\section*{Fixed charge at the Si--SiO$_2$ interface: generation against relaxation}

Oxidation creates charged defects at the silicon interface, and thermal relaxation removes them. In the model used here both happen at once. The problems below find the density that results and the sign of its change with temperature. Cover each solution until you have answered the question marked \emph{Predict}.

\paragraph{Conventions.} $N$ is the number of charged defects per interface area and $v>0$ is the growth velocity of the oxide thickness. The yield $g$ is the number of defects created per area and per thickness of oxide grown. Each defect relaxes independently with probability $k_r$ per time. $T$ is the absolute temperature, and activation energies are per particle, so they appear with $k_B$. During one run $T$, the oxygen pressure and $v$ are constant.

\subsection*{Problem 1. Write the balance}

Find the rate equation for $N$ and its steady density $N_f$. Check the units.

\emph{Predict:} if growth becomes twice as fast while $g$ and $k_r$ stay the same, what happens to $N_f$?

\paragraph{Solution.} In a time $dt$ the oxide gains the thickness $v\,dt$, which creates $g v\,dt$ defects per area. In the same time $k_rN\,dt$ defects per area relax. The difference is the change of $N$:
\begin{equation}
\frac{dN}{dt}=g v-k_rN .
\label{balance}
\end{equation}
In the steady state the left side is zero, so
\begin{equation}
N_f=\frac{g v}{k_r}.
\label{steady}
\end{equation}
The yield has the unit of an inverse volume. Multiplied by a velocity it gives a rate per area, and division by $k_r$ leaves an inverse area, as required. Doubling $v$ doubles $N_f$: creation is twice as fast, so the loss $k_rN$ balances it at twice the density.

\subsection*{Problem 2. Follow the approach to the steady state}

Solve Eq.~\eqref{balance} for an initial density $N(0)=N_0$. Then find what happens when the oxygen is removed at the same temperature, so that growth stops.

\emph{Predict:} does faster growth shorten the time needed to approach the steady state?

\paragraph{Solution.} Let $u=N-N_f$. Since $N_f$ is constant during the run, Eq.~\eqref{balance} becomes $du/dt=-k_ru$, with the solution $u(t)=u(0)e^{-k_rt}$. Therefore
\begin{equation}
N(t)=N_f+(N_0-N_f)e^{-k_rt}.
\label{time}
\end{equation}
The velocity sets the target $N_f$, while $k_r$ sets the pace. Faster growth therefore leaves the relaxation time $1/k_r$ unchanged.

For an interface that starts without defects, $N_0=0$ and
\begin{equation}
N(t)=\frac{g v}{k_r}\left(1-e^{-k_rt}\right).
\label{run}
\end{equation}
The fraction of the steady density still missing is $e^{-k_rt}$.

When growth stops, $v=0$ and the new steady density is zero. If the density at that moment is $N_s$, then after a further time $t'$ it is $N_se^{-k_rt'}$. It halves in the time
\begin{equation}
t_{1/2}=\frac{\ln 2}{k_r}.
\label{half}
\end{equation}

\subsection*{Problem 3. Turn time into thickness}

Express the steady density through the oxide thickness grown during one relaxation time.

\emph{Predict:} which part of a long growth run contributes most to the defects present at its end?

\paragraph{Solution.} Define the memory thickness
\begin{equation}
\lambda=\frac{v}{k_r}.
\label{memory}
\end{equation}
Consider defects created when the oxide was thinner by $\ell$ than it is now. Their age is $\ell/v$, so the fraction $e^{-k_r\ell/v}=e^{-\ell/\lambda}$ survives. Each interval $d\ell$ created $g\,d\ell$ defects per area. Summing the survivors of an unlimited run gives
\begin{equation}
N_f=\int_0^\infty g\,e^{-\ell/\lambda}\,d\ell=g\lambda .
\label{sum}
\end{equation}
This agrees with Eq.~\eqref{steady}. The most recent growth carries the greatest weight, and the weight falls by a factor $e$ for each $\lambda$ of earlier growth. Here $\ell$ labels the age of a defect; it is no depth in the oxide, since all defects counted by $N$ lie at the interface.

For a finite thickness $x=vt$ grown from a defect-free start, the upper limit is $x$:
\begin{equation}
N(x)=g\lambda\left(1-e^{-x/\lambda}\right).
\label{thickness}
\end{equation}
Since $x/\lambda=k_rt$, Eqs.~\eqref{run} and \eqref{thickness} describe the same run. They differ in what is held fixed when two temperatures are compared, and Problems 6 and 7 use that difference.

\subsection*{Problem 4. Find the temperature slope}

Now let both rates be thermally activated at constant oxygen pressure:
\begin{equation}
v=v_0e^{-E_v/k_BT},\qquad k_r=k_0e^{-E_r/k_BT}.
\label{activated}
\end{equation}
The energies $E_v$ and $E_r$ are positive, and $g$, $v_0$ and $k_0$ do not depend on temperature. Find the condition for $N_f$ to fall with temperature.

\emph{Predict:} creation and relaxation both speed up on heating. Which one must speed up by the larger factor if $N_f$ is to fall?

\paragraph{Solution.} Insert Eq.~\eqref{activated} into Eq.~\eqref{steady}. The relaxation rate stands in the denominator, so its exponent changes sign:
\begin{equation}
N_f=\frac{g v_0}{k_0}\exp\!\left(\frac{E_r-E_v}{k_BT}\right).
\label{arrhenius}
\end{equation}
Take the logarithm and differentiate, using $d(1/T)/dT=-1/T^2$:
\begin{equation}
\frac{d\ln N_f}{dT}=\frac{E_v-E_r}{k_BT^2}.
\label{slope}
\end{equation}
The denominator is positive, and $N_f$ is positive, so the numerator decides the sign. The steady density falls with temperature exactly when
\begin{equation}
E_r>E_v .
\label{criterion}
\end{equation}
For $E_r<E_v$ it rises, and for $E_r=E_v$ it does not change. Relaxation must therefore gain the larger factor on heating. The prefactors $g$, $v_0$ and $k_0$ set the size of $N_f$ but drop out of its logarithmic slope.

\subsection*{Problem 5. Compare two temperatures}

Find the ratio of the steady densities at $T_2$ and $T_1$. What can be learned from these two densities alone?

\emph{Predict:} can they give $E_r$ and $E_v$ separately?

\paragraph{Solution.} Divide Eq.~\eqref{arrhenius} at $T_2$ by the same equation at $T_1$. The prefactors cancel:
\begin{equation}
\frac{N_f(T_2)}{N_f(T_1)}=
\exp\!\left[\frac{E_r-E_v}{k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].
\label{ratio}
\end{equation}
For $T_2<T_1$ the bracket of inverse temperatures is positive. With $E_r>E_v$ the ratio exceeds one, so the colder run has the higher steady density, in agreement with Eq.~\eqref{criterion}.

Solving Eq.~\eqref{ratio} for the energies gives the difference $E_r-E_v$. Adding the same energy to both leaves the ratio unchanged, so the two densities cannot separate them. The decay after growth stops supplies the missing information: Eq.~\eqref{half} gives $k_r$ at each temperature, and the two values of $k_r$ give $E_r$.

\subsection*{Problem 6. Compare runs of equal duration}

Two defect-free interfaces are oxidized for the same time $t$ at slightly different temperatures. Find the slope of the final density with temperature.

\emph{Predict:} if the run is much shorter than $1/k_r$, does relaxation have time to matter?

\paragraph{Solution.} Let $y=k_rt$ and take the logarithm of Eq.~\eqref{run}:
\begin{equation}
\ln N=\ln g+\ln v-\ln k_r+\ln\left(1-e^{-y}\right).
\end{equation}
At fixed $t$, Eq.~\eqref{activated} gives $dy/dT=yE_r/(k_BT^2)$. The last term therefore contributes
\begin{equation}
\frac{e^{-y}}{1-e^{-y}}\frac{dy}{dT}
=h(y)\frac{E_r}{k_BT^2},\qquad h(y)=\frac{y}{e^y-1}.
\label{h}
\end{equation}
Adding the other terms, we obtain
\begin{equation}
\left(\frac{\partial\ln N}{\partial T}\right)_t
=\frac{E_v-E_r[1-h(y)]}{k_BT^2}.
\label{fixedtime}
\end{equation}

To read this result we need the shape of $h$. Its derivative is
\begin{equation}
h'(y)=\frac{e^y-1-ye^y}{(e^y-1)^2}.
\label{hprime}
\end{equation}
The numerator is zero at $y=0$ and has the derivative $-ye^y$, so it is negative for $y>0$. Hence $h$ falls steadily from 1 at $y\to0$ to 0 at $y\to\infty$.

In the short-run limit the slope is $E_v/(k_BT^2)$, which is positive: hotter runs create more defects, and relaxation has not yet acted. In the long-run limit Eq.~\eqref{slope} returns. For $E_r>E_v$ the sign changes at the one value $y_*$ that satisfies
\begin{equation}
h(y_*)=1-\frac{E_v}{E_r}.
\label{threshold}
\end{equation}
The final density falls with temperature when $k_rt>y_*$ and rises when $k_rt<y_*$. For $E_r\le E_v$ the numerator of Eq.~\eqref{fixedtime} stays positive at every finite $t$.

Since $k_r$ rises with temperature, the density after a fixed time passes through a maximum where $k_rt=y_*$, provided that $y_*/t<k_0$. Relative to a known rate at $T_1$, the temperature $T_*$ of this maximum follows from Eq.~\eqref{activated}:
\begin{equation}
\frac1{T_*}=\frac1{T_1}+\frac{k_B}{E_r}\ln\frac{k_r(T_1)\,t}{y_*}.
\label{peak}
\end{equation}

\subsection*{Problem 7. Compare oxides of equal thickness}

Repeat the comparison for runs that end at the same thickness $x$.

\emph{Predict:} will the sign again depend on how long the run lasts?

\paragraph{Solution.} Set $z=x/\lambda$ in Eq.~\eqref{thickness}. At fixed $x$ the density depends on temperature through $\lambda$ alone, and $dz/d\ln\lambda=-z$. Hence
\begin{equation}
\left(\frac{\partial\ln N}{\partial\ln\lambda}\right)_x
=1-\frac{ze^{-z}}{1-e^{-z}}=1-h(z).
\end{equation}
From $\lambda=v/k_r$ we have $d\ln\lambda/dT=(E_v-E_r)/(k_BT^2)$. The chain rule then gives
\begin{equation}
\left(\frac{\partial\ln N}{\partial T}\right)_x
=\frac{E_v-E_r}{k_BT^2}\,[1-h(z)].
\label{fixedthickness}
\end{equation}
For $x>0$ the bracket lies between 0 and 1. The slope is weaker than in the steady state, but its sign is the same. At equal thickness the criterion $E_r>E_v$ thus holds for every $x>0$. The colder run takes longer to reach $x$, and this extra time removes the sign change found at equal duration.

\subsection*{Problem 8. Apply the result to dry oxidation}

A model silicon surface without initial defects is oxidized in dry oxygen at 0.1 atm and 1000\,$^\circ$C for 1800 s. Find the steady density, its temperature slope and the density at the end of the run. Then compare with a run at 900\,$^\circ$C and the same pressure.

The model assumes linear growth, with $v$ independent of thickness and proportional to oxygen pressure. The yield and the relaxation rate are assumed independent of pressure. The assumed parameters are:
\begin{itemize}
\item a growth velocity of 0.02 nm/s at 1 atm and 1000\,$^\circ$C, with $E_v=$ 2.0 eV;
\item a relaxation rate of 0.003 s$^{-1}$ at 1000\,$^\circ$C, with $E_r=$ 2.5 eV;
\item a yield of 10¹⁸ cm$^{-3}$ and one positive elementary charge per defect.
\end{itemize}

\emph{Predict:} the steady density is higher in the colder run. Must the colder run also end with more charge after the same time?

\paragraph{Solution.}

\textbf{Steady density.} With 0\,$^\circ$C at 273.15 K, the absolute temperature is $T_1=$ 1273.15 K. Scaling the velocity with pressure gives $v=$ 0.00200 nm/s. Equation~\eqref{memory} gives a memory thickness of 0.667 nm, and Eq.~\eqref{steady} gives
\begin{center}
$N_f=$ 6.67 × 10¹⁰ cm$^{-2}$.
\end{center}
The corresponding charge density is 1.07 × 10⁻⁸ C/cm$^2$. Under the stated pressure assumptions $N_f$ is proportional to the oxygen pressure, while its logarithmic slope is independent of it.

\textbf{Temperature slope.} Here $E_r>E_v$, so the steady density falls on heating. Equation~\eqref{slope} gives a local decrease of 0.358 percent per kelvin.

\textbf{End of the run.} The run has $k_rt=$ 5.40 and grows 3.60 nm of oxide. A fraction 0.00452 of the steady density is still missing, so the final density is 6.64 × 10¹⁰ cm$^{-2}$. If the oxygen is then removed at the same temperature, the density halves in 231 s.

\textbf{The colder run.} Equation~\eqref{activated} supplies both rates at the lower temperature. The three comparisons are:

\begin{center}
\begin{tabular}{lcc}
Density in cm$^{-2}$ & 1000\,$^\circ$C & 900\,$^\circ$C\\
\hline
Steady state & 6.67 × 10¹⁰ & 9.83 × 10¹⁰\\
After 1800 s & 6.64 × 10¹⁰ & 5.30 × 10¹⁰\\
At 3.60 nm & 6.64 × 10¹⁰ & 9.58 × 10¹⁰
\end{tabular}
\end{center}

The steady density is higher in the colder run, but after equal times the colder run has less charge. Its value of $k_rt$ is 0.774, below the threshold $y_*=$ 2.66 from Eq.~\eqref{threshold}; the hotter run lies above this threshold. Equation~\eqref{peak} places the maximum for this duration at 962\,$^\circ$C, between the two temperatures.

Does the density rise or fall with temperature in each of the three comparisons? The figure shows the steady density, the density after 1800 s and the density at 3.60 nm of oxide, all at an oxygen pressure of 0.1 atm and with the yield and activation energies given above. The steady and equal-thickness curves fall throughout, whereas the equal-duration curve rises up to $T_*$ and then falls, approaching the steady curve.

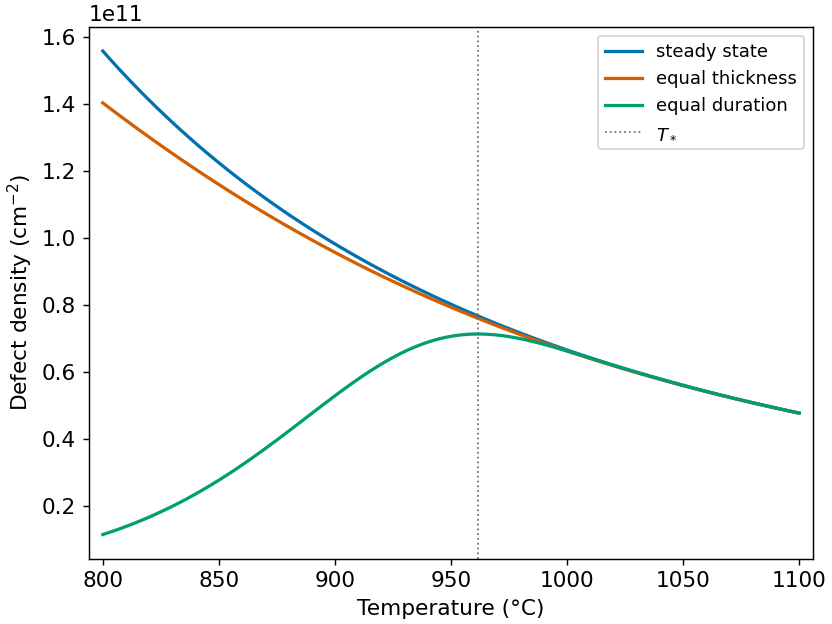

At equal thickness the colder run again has more charge, as Eq.~\eqref{fixedthickness} requires. To reach that thickness it needs 8510 s. For this model, then, the steady fixed charge falls with temperature because relaxation has the larger activation energy, and a comparison at equal thickness shows the same sign.